\section*{Sacrificial silicon for one WS$_2$ monolayer}

\subsection*{Problem and conventions}

A silicon film on an inert support is to be converted into exactly one monolayer of WS$_2$. Before conversion, air turns part of the film into a native oxide of thickness $t_{\mathrm{ox}}=$ 0.5 nm. Find the silicon thickness $t_{\mathrm{dep}}$ that must be deposited.

The premises are as follows.
\begin{itemize}
\item The oxide is SiO$_2$, and all its silicon comes from the film. It is stripped before conversion without loss of unoxidised silicon.
\item All remaining silicon reacts with WF$_6$ and leaves as SiF$_4$. All tungsten stays on the support and is fully sulfidised by H$_2$S.
\item Every thickness is a volume per unit area, so a thickness $t$ of a solid with molar volume $V$ holds $t/V$ moles of formula units per area.
\item One monolayer is one S--W--S layer with the lattice constants of bulk 2H-WS$_2$. Its thickness is $c/2$.
\end{itemize}

The compiled values at 300 K (arXiv:1605.07067) are $a=$ 3.153 \AA{} and $c=$ 12.323 \AA. The molar volumes of the model film and its oxide are assumed: $V_{\mathrm{Si}}=$ 12 cm$^3$/mol and $V_{\mathrm{ox}}=$ 27 cm$^3$/mol.

\subsection*{Attempt (wrong)}

The following answer is wrong. The reactions are
\begin{equation}
2\,\mathrm{WF_6}+3\,\mathrm{Si}\rightarrow 2\,\mathrm{W}+3\,\mathrm{SiF_4},
\qquad
\mathrm{W}+2\,\mathrm{H_2S}\rightarrow \mathrm{WS_2}+2\,\mathrm{H_2}.
\label{eq:reactions}
\end{equation}
Each WS$_2$ unit therefore costs $3/2$ silicon atoms. The attempt sets the deposited silicon equal to this demand:
\begin{equation}
\frac{t_{\mathrm{dep}}}{V_{\mathrm{Si}}}
=\frac{3}{2}\,\frac{t_{\mathrm{WS_2}}}{V_{\mathrm{WS_2}}}
\qquad\text{(wrong)}.
\label{eq:wrong}
\end{equation}
The 2H cell has the volume $\sqrt3\,a^2c/2$ and holds two formula units, so
\begin{equation}
V_{\mathrm{WS_2}}=\frac{\sqrt3}{4}\,N_{\mathrm A}a^2c .
\label{eq:volume}
\end{equation}
This gives $V_{\mathrm{WS_2}}=$ 31.9 cm$^3$/mol. With $t_{\mathrm{WS_2}}=c/2=$ 0.616 nm, the attempt arrives at $t_{\mathrm{dep}}=$ 0.347 nm.

\subsection*{Symptom}

Follow the silicon through the process. One mole of SiO$_2$ contains one mole of silicon, so the oxide has consumed the silicon thickness
\begin{equation}
t_{\mathrm c}=t_{\mathrm{ox}}\,\frac{V_{\mathrm{Si}}}{V_{\mathrm{ox}}},
\label{eq:consumed}
\end{equation}
which is 0.222 nm. From the film proposed by the attempt, 0.125 nm of silicon remains for WF$_6$. By the reactions in \eqref{eq:reactions}, this remainder yields 0.360 of a monolayer. The proposed film therefore fails to supply the tungsten for the layer it was designed to make.

\subsection*{Faulty line}

The fault is in equation \eqref{eq:wrong}. Its right-hand side counts the silicon that reduces WF$_6$, while its left-hand side counts all the silicon deposited. The two differ by the silicon bound in the oxide. The stoichiometric factor $3/2$ is correct.

\subsection*{Mended derivation}

Let $t_{\mathrm{Si}}$ be the thickness of silicon that reacts with WF$_6$. The reactions fix its ratio to the disulfide thickness:
\begin{equation}
\frac{t_{\mathrm{WS_2}}}{t_{\mathrm{Si}}}
=\frac{2V_{\mathrm{WS_2}}}{3V_{\mathrm{Si}}}.
\label{eq:ratio}
\end{equation}
The same ratio holds for any disulfide MS$_2$ made from MF$_6$ by the same two steps, with $V_{\mathrm{MS_2}}$ in place of $V_{\mathrm{WS_2}}$.

The deposited silicon has two destinations, the oxide and SiF$_4$. Its balance per unit area is
\begin{equation}
\frac{t_{\mathrm{dep}}}{V_{\mathrm{Si}}}
=\frac{t_{\mathrm{ox}}}{V_{\mathrm{ox}}}
+\frac{3}{2}\,\frac{t_{\mathrm{WS_2}}}{V_{\mathrm{WS_2}}}.
\label{eq:balance}
\end{equation}
Multiplication by $V_{\mathrm{Si}}$ gives the silicon budget
\begin{equation}
t_{\mathrm{dep}}
=t_{\mathrm{ox}}\,\frac{V_{\mathrm{Si}}}{V_{\mathrm{ox}}}
+\frac{3V_{\mathrm{Si}}}{2V_{\mathrm{WS_2}}}\,t_{\mathrm{WS_2}} .
\label{eq:budget}
\end{equation}
For one monolayer, insert $t_{\mathrm{WS_2}}=c/2$ and equation \eqref{eq:volume}. The lattice constant $c$ cancels:
\begin{equation}
t_{\mathrm{dep}}
=t_{\mathrm{ox}}\,\frac{V_{\mathrm{Si}}}{V_{\mathrm{ox}}}
+\frac{\sqrt3\,V_{\mathrm{Si}}}{N_{\mathrm A}a^2}.
\label{eq:monolayer}
\end{equation}
The first term is 0.222 nm and the second is 0.347 nm. The answer for the model film is
\begin{equation}
t_{\mathrm{dep}}=0.569\ \mathrm{nm}.
\label{eq:answer}
\end{equation}
After oxidation and stripping, the silicon left is the second term, which yields one full monolayer by equation \eqref{eq:ratio}.

The plot below shows the deposited thickness for one monolayer against the oxide thickness, from equation \eqref{eq:monolayer} and from the attempt, with $V_{\mathrm{Si}}=$ 12 cm$^3$/mol and $V_{\mathrm{ox}}=$ 27 cm$^3$/mol held fixed. The two agree only without an oxide. The budget then rises linearly with $t_{\mathrm{ox}}$ while the attempt stays constant, and at the oxide thickness of the model film the gap between them is 0.222 nm.

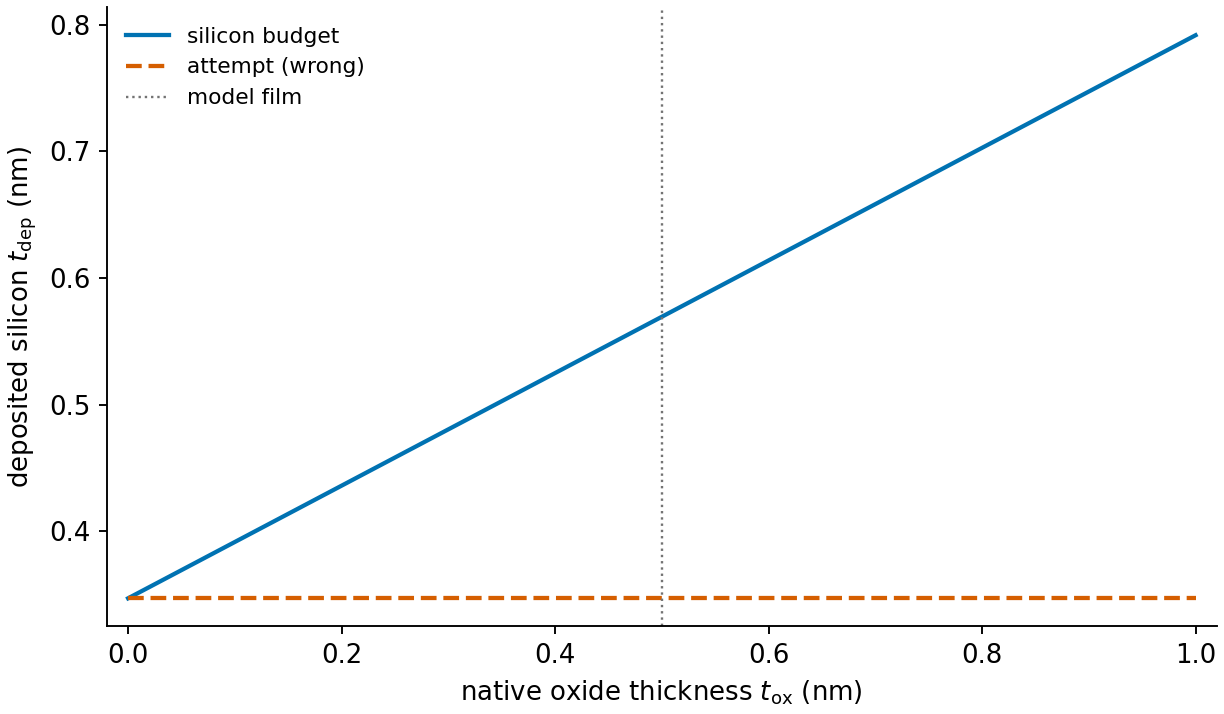

\subsection*{Size of the error}

The attempt falls short by $t_{\mathrm c}=$ 0.222 nm. Relative to the correct deposited thickness, the shortfall is
\begin{equation}
\frac{t_{\mathrm c}}{t_{\mathrm{dep}}}
=\frac{t_{\mathrm c}}{t_{\mathrm c}+t_{\mathrm{Si}}},
\label{eq:error}
\end{equation}
or 39.0 \% for this model film. The loss in product is larger in relative terms: the WS$_2$ amount falls short of a monolayer by $t_{\mathrm c}/t_{\mathrm{Si}}$, or 64.0 \%, because the whole deficit falls on the silicon meant for WF$_6$.